# The steady nucleation flux on an electrode

**Student:** A derivation of the nucleation rate can start from an equilibrium cluster population. But an electrode under overpotential is not at equilibrium. Why should I accept that start?

**Lecturer:** You needn't. We start from frequencies, and the equilibrium population enters as an auxiliary quantity. Here are the premises.

1. The electrode has $N_0$ nucleation sites per area. Nearly all stay empty, and a site carries at most one cluster.
2. A cluster of $n$ atoms changes size by one atom at a time. It gains an atom with frequency $w_n$ and loses one with frequency $d_n$.
3. The temperature $T$, the overpotential $\eta$ and the ion concentration at the surface are constant. I take $\eta=E_{\rm eq}-E$, positive for deposition, with $E_{\rm eq}$ the equilibrium potential of the bulk deposit in the same bath.
4. Detailed balance fixes the ratio of frequencies through the work of formation $G(n)$:

$$\frac{w_n}{d_{n+1}}=\exp\left[-\frac{G(n+1)-G(n)}{kT}\right].$$

Now define $C_n=N_0\,e^{-G(n)/kT}$. Premise 4 then reads $w_nC_n=d_{n+1}C_{n+1}$, so $C_n$ is the population for which each step has zero net flux.

**Student:** For large clusters $G(n)$ is negative under overpotential. Then $C_n$ exceeds the number of sites, which is absurd for a density.

**Lecturer:** It would be, if $C_n$ were the population present. That population is called $f_n$, and it is unknown so far. I use $C_n$ to eliminate $d_{n+1}$, and for that the ratio $C_n/C_{n+1}$ suffices.

## From frequencies to one sum

**Lecturer:** The net flux from size $n$ to size $n+1$, per area, is

$$J_n=w_nf_n-d_{n+1}f_{n+1}.$$

Size $n$ is fed by $J_{n-1}$ and drained by $J_n$, so $df_n/dt=J_{n-1}-J_n$. In the steady state this vanishes, and all fluxes equal one value $J$. Insert $d_{n+1}=w_nC_n/C_{n+1}$ and divide by $w_nC_n$:

$$\frac{J}{w_nC_n}=\frac{f_n}{C_n}-\frac{f_{n+1}}{C_{n+1}}.$$

The right side is a difference of neighbours. Summing from $n=1$ to $n=M$ leaves the two ends:

$$J\sum_{n=1}^{M}\frac{1}{w_nC_n}=\frac{f_1}{C_1}-\frac{f_{M+1}}{C_{M+1}}.$$

**Student:** So the answer depends on what you decide at the ends.

**Lecturer:** It does, and both decisions are premises. At the lower end, single adsorbed atoms are in equilibrium with the bath and the empty sites, so $f_1=C_1$. At the upper end, clusters that reach size $M+1$ are counted as grown and removed, so $f_{M+1}=0$. Hence

$$J=\left[\sum_{n=1}^{M}\frac{1}{w_nC_n}\right]^{-1}.$$

**Student:** And $M$ is arbitrary.

**Lecturer:** We let it go to infinity. That is allowed if the sum converges, which we can check once $G(n)$ is known.

## The work of formation

**Lecturer:** At $\eta=0$, moving an ion of charge $ze$ from the bath into the bulk deposit costs no free energy. Lowering the electrode potential by $\eta$ raises the energy of each electron by $e\eta$, and each atom consumes $z$ electrons. The gain per atom is therefore $\Delta\mu=ze\eta$.

The cost is the surface. Take the cluster as a spherical cap of radius $R$ and contact angle $\theta$. Its surface energy against the bath is $\gamma$, and $\gamma$ and $\theta$ are taken as independent of size and potential. The curved area is $2\pi R^2(1-\cos\theta)$ and the base area is $\pi R^2\sin^2\theta$. Covering the base changes the energy per area by $-\gamma\cos\theta$, by Young's law. The total is

$$\pi R^2\gamma\left[2(1-\cos\theta)-\cos\theta\,(1-\cos^2\theta)\right]=4\pi R^2\gamma\,\phi,\qquad \phi=\frac{(2+\cos\theta)(1-\cos\theta)^2}{4}.$$

The cap volume is $\frac{4\pi}{3}R^3\phi$. With atomic volume $v$ it equals $nv$, so $R=(3nv/4\pi\phi)^{1/3}$. Substituting gives

$$G(n)=-n\,\Delta\mu+b\,n^{2/3},\qquad b=\gamma\,(36\pi v^2\phi)^{1/3}.$$

**Student:** Then the linear term wins at large $n$, $C_n$ grows exponentially, and your sum converges, provided $w_n$ doesn't collapse.

**Lecturer:** Right, and $w_n$ grows with $n$. Attachment happens by discharge of ions on the curved area $A_n=2\pi R^2(1-\cos\theta)$. I assume the same cathodic partial current density on clusters of every size:

$$w_n=A_n\,k_a,\qquad k_a=\frac{j_0}{ze}\,e^{\alpha_c e\eta/kT}.$$

Here $j_0$ is the exchange current density, and the transfer coefficient $\alpha_c$ is defined by this exponent, without a factor $z$. Since $R\propto n^{1/3}$, we have $w_n\propto n^{2/3}$. The limit $M\to\infty$ is therefore justified.

## The critical size

**Lecturer:** Setting $G'(n)=-\Delta\mu+\tfrac23 b\,n^{-1/3}$ to zero gives

$$n_c=\left(\frac{2b}{3\Delta\mu}\right)^3.$$

Thus $b=\tfrac32\Delta\mu\,n_c^{1/3}$, and the barrier is

$$\Delta G^*=G(n_c)=\tfrac12 n_c\Delta\mu=\tfrac13 b\,n_c^{2/3}=\frac{4b^3}{27\,\Delta\mu^2}.$$

Write $w^*$ and $C^*$ for $w_n$ and $C_n$ at $n=n_c$, using the smooth formulas when $n_c$ is not an integer.

**Student:** Then I'd stop here. Clusters at the top number $C^*$, each gains an atom with frequency $w^*$, so the rate is $w^*C^*$.

**Lecturer:** That estimate assumes that the top is populated at $C^*$ and that nothing returns. The sum tests both assumptions. Put $n=n_cu^3$ and $g=\Delta G^*/kT$. From the two forms of the barrier, $n_c\Delta\mu=2\Delta G^*$ and $b\,n_c^{2/3}=3\Delta G^*$, so

$$\frac{G(n)}{kT}=g\,(3u^2-2u^3),\qquad w_n=w^*u^2.$$

The sum becomes

$$\frac1J=\frac{1}{w^*N_0}\sum_{n=1}^{\infty}F(n),\qquad F(n)=u^{-2}\,e^{g(3u^2-2u^3)}.$$

## From the sum to an integral

**Student:** Now you'll replace the sum by an integral. Clusters come in whole atoms. What entitles you to that?

**Lecturer:** A bound. The logarithmic slope of $F$ is

$$\frac{d\ln F}{du}=6g\,u(1-u)-\frac2u,$$

which is positive where $3g\,u^2(1-u)>1$. Let $u_1=n_c^{-1/3}$ be the value of $u$ at $n=1$. If $u_1<1$ and $3g\,u_1^2(1-u_1)>1$, then $F$ rises from $n=1$ to one maximum $F_{\max}$ and falls afterwards, because $u^2(1-u)$ itself has one maximum for $u>0$.

For such a function, compare each term with the integral over an adjacent unit interval. On the rising side, $F(n)$ lies between the integrals over $[n-1,n]$ and $[n,n+1]$. On the falling side the order is reversed. One interval around the peak is left over, and it contributes a mismatch of at most $F_{\max}$:

$$\left|\sum_{n=1}^\infty F(n)-\int_1^\infty F\,dn\right|\le F_{\max}.$$

**Student:** That helps if the integral is much larger than $F_{\max}$.

**Lecturer:** So let us evaluate it. With $dn=3n_cu^2\,du$, the factor $u^{-2}$ cancels:

$$\int_1^\infty F\,dn=3n_c\int_{u_1}^{\infty}e^{g(3u^2-2u^3)}\,du.$$

The exponent has its maximum at $u=1$, inside the range. Put $u=1+s$; then $3u^2-2u^3=1-3s^2-2s^3$. For large $g$, Laplace's method keeps the quadratic term:

$$\int_1^\infty F\,dn\simeq 3n_c\,e^{g}\int_{-\infty}^{\infty}e^{-3gs^2}ds=3n_c\,e^g\sqrt{\frac{\pi}{3g}}=n_c\,e^g\sqrt{\frac{3\pi}{g}}.$$

Insert this in $1/J$ and use $C^*=N_0e^{-g}$:

$$\boxed{J=w^*C^*Z,\qquad Z=\left[\frac{\Delta G^*}{3\pi kT\,n_c^2}\right]^{1/2}}$$

The integral is $e^g/Z$, while $F_{\max}$ tends to $e^g$ for large $g$. The relative error from replacing the sum is thus bounded by $Z$ to leading order. The two conditions for the boxed result are $g\gg1$ and $Z\ll1$.

**Student:** You dropped the cubic term. How do I know it doesn't spoil the factor $3\pi$?

**Lecturer:** Expand it: $e^{-2gs^3}=1-2gs^3+2g^2s^6-\dots$ The odd term integrates to zero. Under the weight $e^{-3gs^2}$ the variance of $s$ is $1/(6g)$, so the mean of $s^6$ is $15/(6g)^3$. The next term is

$$2g^2\cdot\frac{15}{216\,g^3}=\frac{5}{36\,g}.$$

The integral is multiplied by $1+5/(36g)$ at this order, and $J$ is divided by it. The correction vanishes as $g$ grows, so the factor $3\pi$ stands.

## What the factor means

**Student:** I still want to know where my estimate $w^*C^*$ went wrong.

**Lecturer:** Sum the difference equation from $n$ upward instead of from 1:

$$\frac{f_n}{C_n}=J\sum_{m=n}^{\infty}\frac{1}{w_mC_m}.$$

At $n=n_c$ the sum covers one side of a peak that is symmetric to leading order. So $f_n/C_n$ tends to $\tfrac12$ there: the top holds half of $C^*$. The forward flux at the top is $\tfrac12w^*C^*$, while the net flux is $Zw^*C^*$. The net fraction is $2Z$, and the remaining forward steps are cancelled by steps back.

**Student:** Then $Z$ should be tied to how flat the top is.

**Lecturer:** It is. The second derivative gives

$$-G''(n_c)=\tfrac29\,b\,n_c^{-4/3}=\frac{2\,\Delta G^*}{3\,n_c^2},\qquad\text{so}\qquad Z=\sqrt{\frac{-G''(n_c)}{2\pi kT}}.$$

A flatter top has a smaller $Z$, since more sizes lie within about $kT$ of the barrier and clusters wander among them.

**Student:** On an electrode I turn one knob, the potential. It enters $w^*$, $C^*$ and $Z$. Is the combined dependence a mess?

**Lecturer:** It simplifies. Since $n_c\propto\eta^{-3}$ and $g\propto\eta^{-2}$, we get $Z\propto g^{1/2}/n_c\propto\eta^{2}$. The critical area obeys $A^*\propto n_c^{2/3}\propto\eta^{-2}$. Their product is independent of $\eta$. What remains is $k_a$ and $e^{-g}$. With $-dg/d\eta=2g/\eta=zen_c/kT$,

$$\frac{d\ln J}{d\eta}=\frac{e}{kT}\,(\alpha_c+z\,n_c).$$

The slope of $\ln J$ against overpotential counts the atoms in the critical cluster.

## A cobalt-type deposit on a nitride electrode

**Student:** Put numbers in. Take cobalt on titanium nitride from a sulfate bath.

**Lecturer:** I'll take a model of that kind: a doubly charged metal ion, $z=2$, discharged from a sulfate bath on a nitride electrode. The conditions are $T=$ 298 K and $\eta=$ 60 mV. The material parameters are all assumed, so the results belong to the model:

| Assumed parameter | Value |
|---|---|
| surface energy $\gamma$ | 0.5 J/m² |
| atomic volume $v$ | 0.011 nm³ |
| $\cos\theta$ | 0.5 |
| site density $N_0$ | 10¹⁵ cm⁻² |
| exchange current density $j_0$ | 10⁻⁴ A/cm² |
| transfer coefficient $\alpha_c$ | 0.5 |

First the barrier. The shape factor is $\phi=$ 0.156, and $b=$ 0.402 eV. With $\Delta\mu=$ 0.120 eV per atom, the critical size is $n_c=$ 11.1 atoms and the barrier is $\Delta G^*=$ 0.669 eV, or $g=$ 26.0.

Then the three factors:

| Factor | Value |
|---|---|
| $w^*$ | 10.3 s⁻¹ |
| $C^*$ | 4930 cm⁻² |
| $Z$ | 0.149 |

Their product is $J=$ 7580 cm⁻² s⁻¹.

**Student:** With so few atoms in the critical cluster, I don't trust the integral. Your bound allows a relative error of order $Z$.

**Lecturer:** Then add the original sum term by term, with the same $w_n$ and $C_n$. It gives $J=$ 7540 cm⁻² s⁻¹. The boxed formula lies above it by 0.56 percent, and the cubic correction $5/(36g)$ predicts 0.53 percent. The bound is satisfied with room to spare.

Past the critical size $C_n$ turns upward, while the steady population $f_n$ keeps falling. Both are plotted against cluster size for this model at $T=$ 298 K and $\eta=$ 60 mV, with smooth $n$ and the integral in place of the sum for $f_n$. The curves nearly coincide for small clusters, and at $n_c$ the steady population is about half of $C^*$.

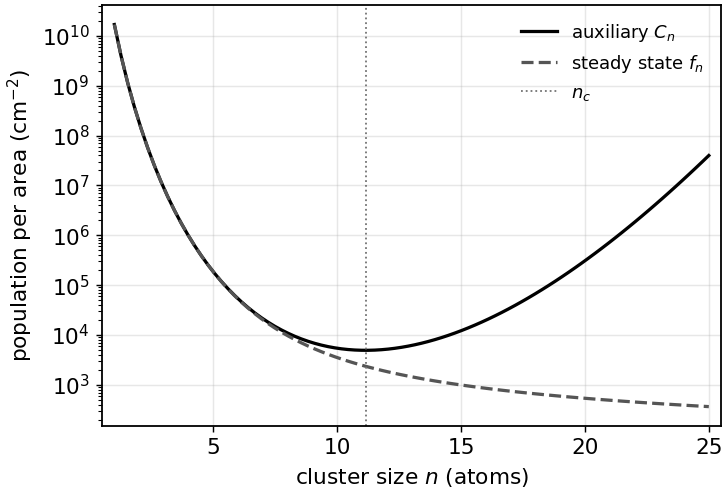

**Student:** And the knob?

**Lecturer:** The slope formula gives a tenfold change of $J$ per 2.59 mV, when the local slope at this overpotential is used.